## Terminal conductance by condensation: an inverse problem

**Problem.** In a 600 V half-bridge the high-side switch blocks. The low-side SiC MOSFET conducts, with a resistive load from bus to midpoint. Voltages refer to its source; drain current $I$ is positive into the drain. Static data, made for the exercise and rounded:

| Quantity | Value | Rounding half-width |
|---|---|---|
| $V$ (drain) | 10 V | taken as exact |
| $V_G$ (gate) | 15 V | taken as exact |
| $I$ | 90.5 A | 0.05 A |
| $g=\partial I/\partial V$ | 7.12 S | 0.005 S |
| $m=\partial I/\partial V_G$ | 7.05 S | 0.005 S |

Model: a channel in series with a drift resistance $R$, joined at internal potential $x$, with zero gate current:

$$F=K\left[(V_G-V_T)x-\tfrac{x^2}{2}\right]-\frac{V-x}{R}=0,\qquad I=\frac{V-x}{R},$$

where $0<x<V_G-V_T$. Find $R$, $K$, $V_T$ and their error bounds.

**Condensation.** For general device equations $F(x,V)=0$, let the circuit require $r=I(x,V)+J(V)=0$. The full Newton step obeys

$$F_x\,\delta x+F_V\,\delta V=-F,\qquad I_x\,\delta x+(I_V+J_V)\,\delta V=-r.$$

With $F_x$ invertible, $\delta x=-F_x^{-1}(F+F_V\delta V)$. Substitution gives

$$(G+J_V)\,\delta V=-r+I_xF_x^{-1}F,\qquad G=I_V-I_xF_x^{-1}F_V.$$

- If $G+J_V$ is also invertible, this reproduces the full step, provided the term in $F$ is kept.
- At $F=0$, implicit differentiation gives $G=dI/dV$.
- Once $F_x$ is factorised, each independent terminal costs one forward and back substitution (a column of $F_V$). The residual $F$ costs one more.

Here the load gives $J_V=I/(U-V)$, with $U$ the bus voltage. At fixed gate voltage the condensed coefficient is $g+J_V=$ 7.27 S.

**Inversion.** Let $a=K(V_G-V_T-x)$ and $b=Kx$ be the channel derivatives with respect to $x$ and $V_G$. Then $F_x=a+1/R$, and condensation yields

$$g=\frac{a}{1+Ra},\qquad m=\frac{b}{1+Ra}.$$

The channel law reads $I=x(a+b/2)$. Put $s=1-Rg=1/(1+Ra)$, so $a=g/s$ and $b=m/s$. Then $sI=x(g+m/2)$. Since $RI=V-x$, also $sI=I-g(V-x)$. Equating the two:

$$x=\frac{2(I-gV)}{m},\quad R=\frac{V-x}{I},\quad K=\frac{m}{xs},\quad V_T=V_G-x\left(1+\frac gm\right).$$

The data give $x=$ 5.48 V.

The tangent at the data point meets the current axis at $I-gV=$ 19.3 A, the intercept that fixes $x$ once $m$ is known. It is drawn with the model's $I(V)$ at fixed $V_G=$ 15 V, computed with the inferred $R=$ 50.0 mΩ, $K=$ 2.00 A/V² and $V_T=$ 4.00 V. The model curve bends away below the tangent on both sides of the data point and passes through the origin.

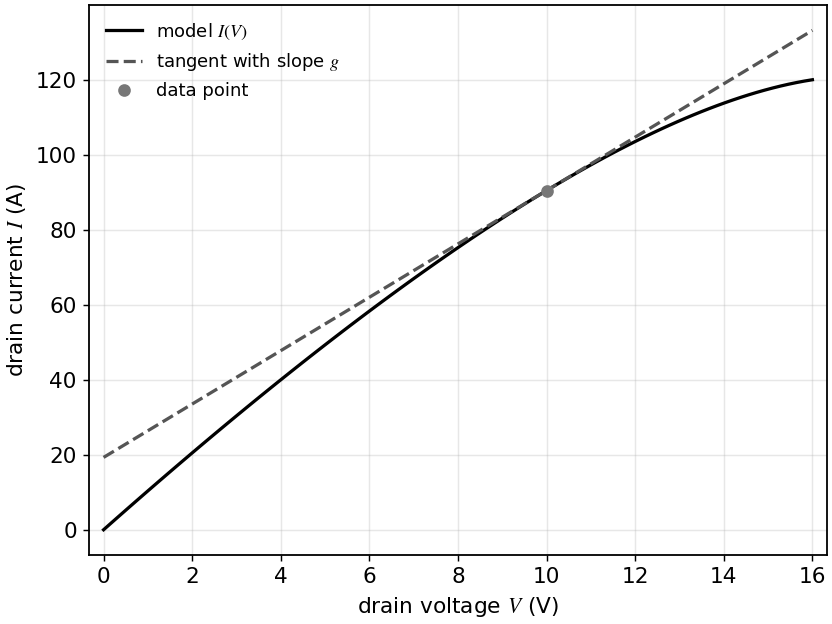

**Errors.** To first order,

$$dx=\frac{2\,dI-2V\,dg-x\,dm}{m}.$$

A relative error in $g$ thus enters $x$ multiplied by $-gV/(I-gV)=$ −3.69. Differentiating the other formulas and collecting terms:

$$dR=-\frac{2/m+R}{I}\,dI+\frac{2V}{mI}\,dg+\frac{x}{mI}\,dm,$$

$$dV_T=-\frac{2(m+g)}{m^2}\,dI+\left[\frac{2V(m+g)}{m^2}-\frac xm\right]dg+\frac{x(m+2g)}{m^2}\,dm,$$

$$\begin{aligned}\frac{dK}{K}={}&-\left[\frac{2}{mx}+\frac{g(2/m+R)}{Is}\right]dI\\&+\left[\frac{2V}{mx}+\frac{R+2gV/(mI)}{s}\right]dg+\left[\frac2m+\frac{gx}{mIs}\right]dm.\end{aligned}$$

Multiply the absolute value of each collected coefficient by its half-width and add. This gives first-order worst-case bounds:

| Parameter | Inferred | Bound |
|---|---|---|
| $R$ | 50.0 mΩ | ± 0.38 mΩ |
| $K$ | 2.00 A/V² | ± 0.022 A/V² |
| $V_T$ | 4.00 V | ± 0.065 V |